# The Lippincott–Schroeder hydrogen bond: limits and scaling

## Model and data

A linear N–H···O bridge has N–O distance $R$, N–H distance $r$ and H···O distance $s=R-r$. Its energy is $V=V_1(r)+V_2(s)+V_3(R)$, with

$$V_1=D\left(1-e^{-g}\right),\qquad g=\frac{n(r-r_0)^2}{2r},\qquad n=\frac{kr_0}{D},$$

$$V_2=-D_*e^{-g_*},\qquad g_*=\frac{n_*(s-s_0)^2}{2s},\qquad n_*=\frac{k_*s_0}{D_*}.$$

The heavy-atom term is taken as the repulsion $V_3=Ae^{-b(R-R_a)}$, where $R_a$ is a reference distance. Primes denote derivatives with respect to a function's own argument. Distances are classical equilibrium values, and $\omega$ is the harmonic angular frequency of the hydrogen, of mass $m$, along the axis with N and O clamped.

One such bridge models the N–H···O contact of a urea crystal. The following parameters are assumed, so all numerical results belong to the model and not to urea.

- Donor: $r_0$ = 1.0 Å, $k$ = 650 N/m, $D$ = 4.5 eV.
- Acceptor: $s_0$ = 0.95 Å, $k_*$ = 800 N/m, $D_*$ = 4.0 eV.
- Repulsion: $A$ = 0.1 eV, $b$ = 8 Å⁻¹, $R_a$ = 3.0 Å.

The mass is given as $m$ = 1.008 amu.

## 1. Derive r(R) and ω(R), and count the dimensionless groups

With $g'=\tfrac12 n(1-r_0^2/r^2)$ and $g''=nr_0^2/r^3$,

$$V_1'=Dg'e^{-g},\qquad V_1''=D\left(g''-g'^2\right)e^{-g},\tag{1}$$

and likewise for $V_2$. Hence $V_1''(r_0)=k$ and $V_1'''(r_0)=-3k/r_0$.

Write $k_1=V_1''(r)$ and $k_2=V_2''(s)$. The condition $\partial V/\partial r=0$ makes both bonds carry the same tension $F$:

$$V_1'(r)=V_2'(R-r)=F,\qquad k_{\rm eff}=k_1+k_2,\qquad \omega=\sqrt{k_{\rm eff}/m}.\tag{2}$$

A minimum requires $k_{\rm eff}>0$. Since $V_3$ is absent from (2), both $r(R)$ and $\omega(R)$ are independent of it. Differentiating the force balance gives

$$\frac{dr}{dR}=\frac{k_2}{k_{\rm eff}},\qquad \frac{dF}{dR}=\frac{k_1k_2}{k_{\rm eff}}.\tag{3}$$

We follow the donor branch, the local minimum with $r\to r_0$ as $R\to\infty$. Where $k_2<0$, shortening the bridge lengthens the N–H bond.

The eight quantities $R,r_0,s_0,k,k_*,D,D_*,m$ involve three dimensions and form five groups:

$$\frac{R}{r_0},\qquad \frac{s_0}{r_0},\qquad \frac{D_*}{D},\qquad a=nr_0=\frac{kr_0^2}{D},\qquad a_*=n_*s_0.$$

These fix $r/r_0$ and $\omega/\omega_0$, where $\omega_0=\sqrt{k/m}$. No group contains the mass, so $r(R)$ is the same for every hydrogen isotope and $\omega\propto m^{-1/2}$. The model has $a$ = 9.02, $a_*$ = 11.3 and $\omega_0/2\pi c$ = 3308 cm⁻¹.

## 2. Find the largest tension of one bond for large and small a

By (1), $V_1''$ vanishes at $r_i=x_ir_0$, where

$$a\,(x_i^2-1)^2=4x_i.$$

For $x>1$ the function $(x^2-1)^2/x$ rises monotonically from zero to infinity. There is therefore one such root, and it gives the largest tension $F_{\max}=V_1'(r_i)$.

**Large $a$.** With $x_i=1+\epsilon$ the condition becomes $\epsilon+\epsilon^3/8+\dots=a^{-1/2}$. Inversion and substitution in (1) give

$$x_i=1+a^{-1/2}-\tfrac18a^{-3/2}+\dots,\qquad F_{\max}=\sqrt{\frac{kD}{e}}\left(1-a^{-1/2}+\dots\right).$$

**Small $a$.** With $w=(a/4)^{1/3}$ the condition reads $x_i(1-x_i^{-2})^{2/3}=1/w$, so

$$x_i=\frac1w+\frac23w+\dots,\qquad F_{\max}=\frac{kr_0}{2}\left(1-3w^2+\dots\right).$$

At fixed $k$, the well depth sets the largest tension for large $a$, and the bond length sets it for small $a$. The two leading terms cross at $a=4/e$.

Both model bonds lie above this crossover. The donor has $r_i$ = 1.330 Å, against 1.328 Å from the large-$a$ series. The largest tensions are 6.10 eV/Å for the donor and 6.56 eV/Å for the acceptor.

## 3. Expand for a long bridge

Put $u=r-r_0$, $\sigma=R-r_0$, $F_0=V_2'(\sigma)$ and $G_0=V_2''(\sigma)$. Both $F_0$ and $G_0$ carry the factor $D_*e^{-g_*(\sigma)}$. An expansion in this factor covers large $R$, and also small $D_*$ at fixed $n_*$ and $s_0$.

To second order the force balance is $ku-3ku^2/(2r_0)=F_0-G_0u$. To first order $k_{\rm eff}=k-3ku/r_0+G_0$. Therefore

$$u\simeq\frac{F_0}{k}+\frac{F_0}{k^2}\left(\frac{3F_0}{2r_0}-G_0\right),\qquad \frac{\omega}{\omega_0}\simeq1-\frac{3F_0}{2kr_0}+\frac{G_0}{2k}.\tag{4}$$

By (1), $-G_0/F_0=g_*'-g_*''/g_*'$. Eliminating $F_0$ at first order relates the red shift to the elongation:

$$\frac{\omega_0-\omega}{\omega_0}\simeq C\,\frac{u}{r_0},\qquad C=\frac32-\frac{r_0G_0}{2F_0}=\frac32+\frac{n_*r_0}{4}\left(1-\frac{s_0^2}{\sigma^2}\right)+O(\sigma^{-3}).$$

The term $3/2$ comes from the donor's anharmonicity and the rest from the acceptor's negative curvature. As $R\to\infty$ the acceptor term is the larger if $n_*r_0>6$. The model has $n_*r_0$ = 11.9, and $C$ tends to 4.46.

The distance dependence follows from

$$F_0=\frac{D_*n_*}{2}\left(1-\frac{s_0^2}{\sigma^2}\right)\exp\left(a_*-\frac{n_*\sigma}{2}-\frac{a_*s_0}{2\sigma}\right).\tag{5}$$

Elongation and red shift thus decay asymptotically over the length $2/n_*$ = 0.169 Å, with leading relative correction $-a_*s_0/(2\sigma)$. The crossover to a pure exponential lies at $\sigma\sim a_*s_0/2$ = 5.35 Å.

## 4. Find how the frequency vanishes in a short bridge

**Unequal bonds.** Suppose the acceptor's largest tension exceeds the donor's. At fixed $n_*$ and $s_0$ it is proportional to $D_*$, so in the model this premise holds for $D_*$ above 3.72 eV.

Let $r$ rise from $r_0$ to $r_i$. The force balance can be met throughout with $s$ beyond the acceptor's inflection point, so $k_2<0$. Then $k_{\rm eff}$ starts at $k$ and ends at $k_2<0$. Its first zero defines a fold $(r_f,R_f)$, where $k_2=-k_1$.

Evaluate $k_1$ and $T=V_1'''-V_2'''$ at the fold, and take $T<0$. Nearby,

$$\frac{\partial V}{\partial r}\simeq k_1(R-R_f)+\tfrac12T(r-r_f)^2.$$

The stable root is

$$r\simeq r_f-\sqrt{\frac{2k_1(R-R_f)}{|T|}},\qquad \omega\simeq\frac{\left[2k_1|T|(R-R_f)\right]^{1/4}}{\sqrt m}.$$

The donor minimum merges with the barrier at $R_f$ and disappears. The model gives $R_f$ = 2.607 Å, $r_f$ = 1.220 Å and $T$ = −89.3 eV/Å³.

**Equal bonds.** Give the acceptor the donor's parameters and put $q=r-R/2$. Then

$$V=\text{const}+V_1''(R/2)\,q^2+\tfrac1{12}V_1''''(R/2)\,q^4+\dots$$

The quadratic term changes sign at $R_c=2r_i$ = 2.659 Å. For the model's donor, $V_1'''<0<V_1''''$ at $r_i$. The minimum therefore lies at $q=0$ below $R_c$ and splits into two, with $q^2\simeq-6V_1''/V_1''''$, above it. To leading order,

$$k_{\rm eff}\simeq|V_1'''(r_i)|\times\begin{cases}R_c-R,&R<R_c,\\ 2(R-R_c),&R>R_c.\end{cases}$$

The frequency vanishes with exponent $1/2$ for equal bonds and with exponent $1/4$ at a fold.

## 5. Fix R and find its dependence on the repulsion

Let $W(R)=V(r(R),R)$. Because $\partial V/\partial r=0$, we have $W'=F-bV_3$, and the equilibrium distance $R_e$ solves $F=bV_3$. There (3) gives

$$W''=F\,(b-\kappa),\qquad \kappa=-\frac{d\ln F}{dR}=-\frac{k_1k_2}{k_{\rm eff}F}.$$

The equilibrium is stable for $b>\kappa$. Logarithmic differentiation of $F=bV_3$ yields

$$\frac{dR_e}{d\ln A}=\frac1{b-\kappa}.$$

**Large $A$.** Take $b>n_*/2$, as in the model. With $F\simeq F_0$ and $\sigma_e=R_e-r_0$, (5) gives

$$\left(b-\frac{n_*}{2}\right)\sigma_e=\ln\frac{2bA}{D_*n_*}+b(R_a-r_0)-a_*+\frac{a_*s_0}{2\sigma_e}+O(\sigma_e^{-2}).$$

The bridge lengthens logarithmically with $A$.

**Small $A$.** The bridge shortens as $A$ falls. Since $\kappa$ diverges at the fold, it reaches $b$ at a distance $R_s>R_f$. The equilibrium thus loses stability while the clamped frequency is still nonzero. In the model this happens at $R_s$ = 2.615 Å, for $A$ = 0.0288 eV.

## 6. Evaluate the correlations and the equilibrium

The table compares the numerical solution of (2) with the expansions (4).

| $R$ (Å) | $u$ from (2) (Å) | $u$ from (4) (Å) | $\omega/2\pi c$ from (2) (cm⁻¹) | $\omega/2\pi c$ from (4) (cm⁻¹) |
|---|---|---|---|---|
| 2.7 | 0.0901 | 0.0726 | 2210 | 2696 |
| 2.8 | 0.0518 | 0.0472 | 2675 | 2866 |
| 3.0 | 0.0193 | 0.0190 | 3068 | 3100 |
| 3.3 | 0.00454 | 0.00454 | 3250 | 3252 |

With the assumed repulsion, the equilibrium lies at $R_e$ = 3.016 Å and $r$ = 1.018 Å. Its energy relative to the separated partners is −0.0592 eV. The stretching wavenumber is 3085 cm⁻¹, a red shift of 224 cm⁻¹.

Here $\kappa$ = 4.67 Å⁻¹ is smaller than $b$, so the bridge is stable, with $W''$ = 37.7 N/m and $dR_e/d\ln A$ = 0.300 Å. Since $R_e>R_s$ and $\sigma_e<a_*s_0/2$, the model bridge lies between the short-bridge instability and the purely exponential regime.

The stretching wavenumber falls below the free-donor value of 3308 cm⁻¹ as the bridge shortens, slowly at first and steeply near the fold at $R_f$ = 2.607 Å. The points solve (2) with the assumed donor and acceptor parameters at the tabulated distances, at $R_e$ and at $R_s$, and the curves are the two limiting laws. The long-bridge expansion (4) is still close at $R_e$ but underestimates the red shift in shorter bridges, while the fold law is the better approximation near $R_s$.

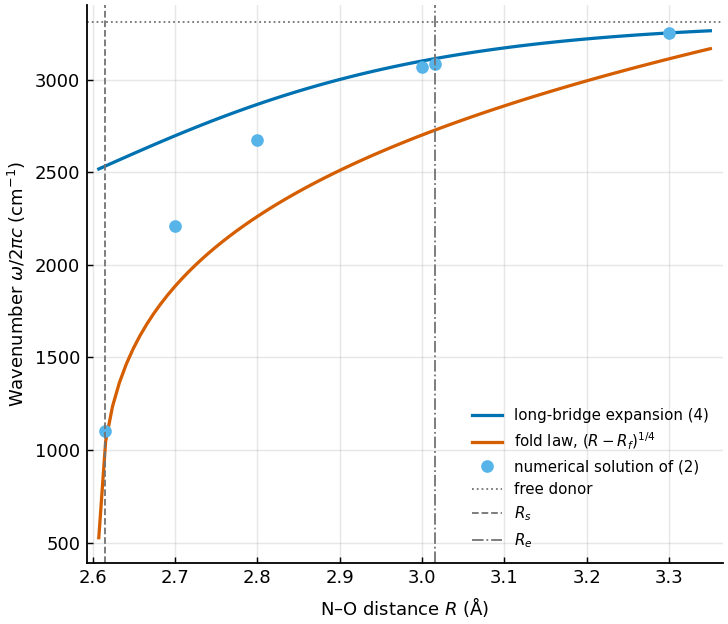

